\section*{The square-root-of-three bound on Stokes polarimeter conditioning}

A Stokes polarimeter at the detector end of an ellipsometer passes the beam through $N$ analyser states in turn and computes the Stokes vector from the $N$ readings. The condition number of the analysis matrix limits how much relative reading errors can grow in this computation. For ideal analyser states it cannot be smaller than $\sqrt3$. The derivation below proves this bound and identifies every set of states that reaches it.

\subsection*{Premises and conventions}

The Stokes vector is $\mathbf S=(S_0,S_1,S_2,S_3)^T$. Here $S_0$ is the total intensity, $S_1$ the $p$ minus the $s$ intensity, $S_2$ the $+45^\circ$ minus the $-45^\circ$ intensity, and $S_3$ the difference between the two circular intensities. Vectors carry the Euclidean norm $\|\cdot\|$.

Three premises are used.
\begin{enumerate}
\item The detector is linear, and all states have the same throughput $\tau$.
\item Each state is an ideal analyser: it passes one pure polarisation, given by a unit vector $\mathbf s_i$ on the Poincar\'e sphere, and blocks the orthogonal one.
\item $N\ge 4$, since four unknowns need at least four readings.
\end{enumerate}

The detected intensity is then $I_i=\tfrac{\tau}{2}\,(S_0+\mathbf s_i\cdot(S_1,S_2,S_3)^T)$. With scaled readings $y_i=2I_i/\tau$,
\begin{equation}
\mathbf y=A\,\mathbf S,\qquad
A=\begin{pmatrix}1&\mathbf s_1^T\\ \vdots&\vdots\\ 1&\mathbf s_N^T\end{pmatrix}.
\label{eq:model}
\end{equation}
The common factor $\tau/2$ multiplies all singular values equally, so it does not affect their ratio.

\subsection*{What the condition number controls}

Let $G=A^TA$, with smallest and largest eigenvalues $\lambda_{\min}$ and $\lambda_{\max}$. The singular values of $A$ are the square roots of the eigenvalues of $G$, so the 2-norm condition number is
\begin{equation}
\kappa=\sqrt{\lambda_{\max}/\lambda_{\min}},
\label{eq:kappa}
\end{equation}
with $\kappa=\infty$ if $\lambda_{\min}=0$. In that case the bound holds trivially, so take $\lambda_{\min}>0$ from here on.

The least-squares estimate is $\hat{\mathbf S}=G^{-1}A^T\mathbf y$. A reading error $\delta\mathbf y$ therefore produces $\delta\mathbf S=G^{-1}A^T\delta\mathbf y$. Since $(G^{-1}A^T)(G^{-1}A^T)^T=G^{-1}$, whose largest eigenvalue is $1/\lambda_{\min}$, we have $\|\delta\mathbf S\|\le\|\delta\mathbf y\|/\sqrt{\lambda_{\min}}$. The error-free readings obey $\|\mathbf y\|^2=\mathbf S^TG\,\mathbf S\le\lambda_{\max}\|\mathbf S\|^2$. Multiplying the two inequalities gives
\begin{equation}
\frac{\|\delta\mathbf S\|}{\|\mathbf S\|}\le\kappa\,\frac{\|\delta\mathbf y\|}{\|\mathbf y\|}.
\label{eq:error}
\end{equation}

\subsection*{The bound}

Multiplying out $A^TA$ gives the block form
\begin{equation}
G=\begin{pmatrix}N&\mathbf b^T\\ \mathbf b&M\end{pmatrix},\qquad
\mathbf b=\sum_{i=1}^N\mathbf s_i,\qquad
M=\sum_{i=1}^N\mathbf s_i\mathbf s_i^T .
\label{eq:gram}
\end{equation}
Because each $\mathbf s_i$ has unit length,
\begin{equation}
\operatorname{tr}M=\sum_{i=1}^N\mathbf s_i^T\mathbf s_i=N .
\label{eq:trace}
\end{equation}

For any unit vector $\mathbf x$, the Rayleigh quotient of a symmetric matrix satisfies $\lambda_{\min}\le\mathbf x^TG\,\mathbf x\le\lambda_{\max}$. Two choices of $\mathbf x$ give the result.

\textbf{Largest eigenvalue.} Take $\mathbf e_0=(1,0,0,0)^T$. Then
\begin{equation}
\lambda_{\max}\ge\mathbf e_0^TG\,\mathbf e_0=N .
\label{eq:max}
\end{equation}

\textbf{Smallest eigenvalue.} Take in turn the three unit vectors $\mathbf e_1,\mathbf e_2,\mathbf e_3$ along $S_1,S_2,S_3$. Each quotient $\mathbf e_k^TG\,\mathbf e_k=M_{kk}$ is at least $\lambda_{\min}$, and so is their mean:
\begin{equation}
\lambda_{\min}\le\frac{1}{3}\sum_{k=1}^{3}M_{kk}=\frac{\operatorname{tr}M}{3}=\frac N3 .
\label{eq:min}
\end{equation}

Dividing \eqref{eq:max} by \eqref{eq:min} gives $\lambda_{\max}/\lambda_{\min}\ge3$, and hence
\begin{equation}
\boxed{\;\kappa\ge\sqrt3\;}
\label{eq:bound}
\end{equation}

\subsection*{When equality holds}

Suppose $\kappa=\sqrt3$. Then $\lambda_{\max}=3\lambda_{\min}\le N$ by \eqref{eq:min}. Together with \eqref{eq:max} this forces $\lambda_{\max}=N$ and $\lambda_{\min}=N/3$. Each value fixes one part of $G$.

\textbf{The sum vanishes.} Expand $\mathbf e_0=\sum_k c_k\mathbf v_k$ in orthonormal eigenvectors of $G$ with eigenvalues $\lambda_k$. Since $\mathbf e_0^TG\,\mathbf e_0=N=\lambda_{\max}$ and $\sum_kc_k^2=1$,
\begin{equation}
\sum_k c_k^2(\lambda_{\max}-\lambda_k)=0 .
\label{eq:expand}
\end{equation}
No term is negative, so $c_k=0$ wherever $\lambda_k<\lambda_{\max}$. Thus $\mathbf e_0$ is an eigenvector with eigenvalue $N$. But $G\mathbf e_0=(N,\mathbf b^T)^T$, so $\mathbf b=\mathbf 0$.

\textbf{The second moment is isotropic.} With $\mathbf b=\mathbf 0$, $G$ is block diagonal, and the eigenvalues of $M$ are eigenvalues of $G$. Each is therefore at least $N/3$, while the three add up to $N$ by \eqref{eq:trace}. All three equal $N/3$, and $M=(N/3)\,\mathbb 1_3$, where $\mathbb 1_n$ is the $n\times n$ identity.

Conversely, if
\begin{equation}
\sum_i\mathbf s_i=\mathbf 0\quad\text{and}\quad\sum_i\mathbf s_i\mathbf s_i^T=\frac N3\,\mathbb 1_3,
\label{eq:conditions}
\end{equation}
then $G=\operatorname{diag}(N,N/3,N/3,N/3)$ and $\kappa=\sqrt3$. Conditions \eqref{eq:conditions} are thus necessary and sufficient.

\subsection*{Four states: the regular tetrahedron}

For $N=4$ the matrix $A$ is square. Let $D=\tfrac14\operatorname{diag}(1,3,3,3)$. Conditions \eqref{eq:conditions} say $A^TA=D^{-1}$, or $(DA^T)A=\mathbb 1_4$. A left inverse of a square matrix is also its right inverse, so this is equivalent to $A\,D\,A^T=\mathbb 1_4$. Written by elements,
\begin{equation}
\tfrac14\left(1+3\,\mathbf s_i\cdot\mathbf s_j\right)=\delta_{ij}.
\label{eq:tetra}
\end{equation}
The diagonal elements hold because $|\mathbf s_i|=1$. The others require $\mathbf s_i\cdot\mathbf s_j=-1/3$ for $i\ne j$. All six distances $|\mathbf s_i-\mathbf s_j|=\sqrt{2-2\,\mathbf s_i\cdot\mathbf s_j}$ are then equal, so the four states form a regular tetrahedron.

Conversely, the vertices of a regular tetrahedron inscribed in the unit sphere have zero sum and a common product $c=\mathbf s_i\cdot\mathbf s_j$. Multiplying the zero sum by $\mathbf s_i$ gives $1+3c=0$, which is \eqref{eq:tetra}. With four states, equality therefore holds for regular tetrahedra, in any orientation, and for no other set. The inverse needed for data reduction is
\begin{equation}
A^{-1}=D A^T .
\label{eq:inverse}
\end{equation}

\subsection*{Effect of the degree of polarisation}

For an optimal set of $N$ states, the error growth can be found for a given beam. Let its degree of polarisation be $P=\sqrt{S_1^2+S_2^2+S_3^2}/S_0$. The diagonal form of $G$ gives $\|\mathbf y\|^2=NS_0^2(1+P^2/3)$, while $\|\mathbf S\|^2=S_0^2(1+P^2)$. The largest possible $\|\delta\mathbf S\|/\|\delta\mathbf y\|$ is $1/\sqrt{\lambda_{\min}}=\sqrt{3/N}$. It is reached by $\delta\mathbf y=A(0,\mathbf v^T)^T$ with any nonzero $\mathbf v$, for which $\delta\mathbf S=(0,\mathbf v^T)^T$. The largest growth of the relative error is therefore
\begin{equation}
\sqrt{\frac3N}\,\frac{\|\mathbf y\|}{\|\mathbf S\|}=\sqrt{\frac{3+P^2}{1+P^2}} .
\label{eq:growth}
\end{equation}
It falls from $\sqrt3$ for unpolarised light to $\sqrt2$ for fully polarised light.

\subsection*{Numerical illustration}

Take the tetrahedral states $\mathbf s_i$ listed below. Their azimuth $\theta$, measured from the $p$ direction towards $+45^\circ$, and ellipticity angle $\chi$ follow from $\mathbf s=(\cos2\chi\cos2\theta,\ \cos2\chi\sin2\theta,\ \sin2\chi)^T$. An unpolarised test beam with $\mathbf S=(1,0,0,0)^T$ should give $y_i=1$ in every state. Let the readings instead carry the given errors $+\varepsilon,+\varepsilon,-\varepsilon,-\varepsilon$, with $\varepsilon=0.005$.

\begin{center}
\begin{tabular}{ccccc}
$i$ & $\sqrt3\,\mathbf s_i^T$ & $\theta$ (deg) & $\chi$ (deg) & reading $y_i$\\
\hline
1 & $(1,1,1)$ & $22.5$ & $17.63$ & $1.005$\\
2 & $(1,-1,-1)$ & $-22.5$ & $-17.63$ & $1.005$\\
3 & $(-1,1,-1)$ & $67.5$ & $-17.63$ & $0.995$\\
4 & $(-1,-1,1)$ & $-67.5$ & $17.63$ & $0.995$
\end{tabular}
\end{center}

Equation \eqref{eq:inverse} gives $\hat S_0=\tfrac14\sum_iy_i=1$ and
\begin{equation}
\hat S_1=\frac{\sqrt3}{4}\,(y_1+y_2-y_3-y_4)=\sqrt3\,\varepsilon=0.00866.
\label{eq:example}
\end{equation}
The corresponding sign patterns $(+,-,+,-)$ and $(+,-,-,+)$ give $\hat S_2=\hat S_3=0$. The polarimeter thus reports a false degree of polarisation of $0.00866$. The relative reading error is $\|\delta\mathbf y\|/\|\mathbf y\|=2\varepsilon/2=\varepsilon$, so the error has grown by the factor $1.732$. This equals $\kappa=\sqrt3$: the chosen beam and error pattern reach the limit in \eqref{eq:error}.

The condition number touches the bound $\sqrt3$ only at the tetrahedral ellipticity $|\chi|=17.63^\circ$ and rises on both sides of it. The curve shows $\kappa$ from \eqref{eq:kappa} for four states whose common $|\chi|$ is varied, while the azimuths $\theta=\pm22.5^\circ$ and $\pm67.5^\circ$ and the signs of $\chi$ stay as in the table.

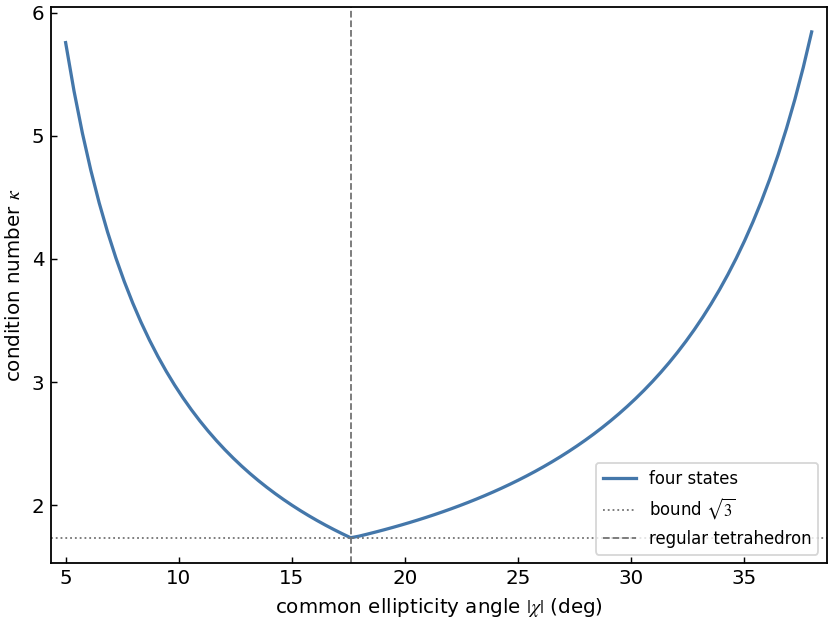

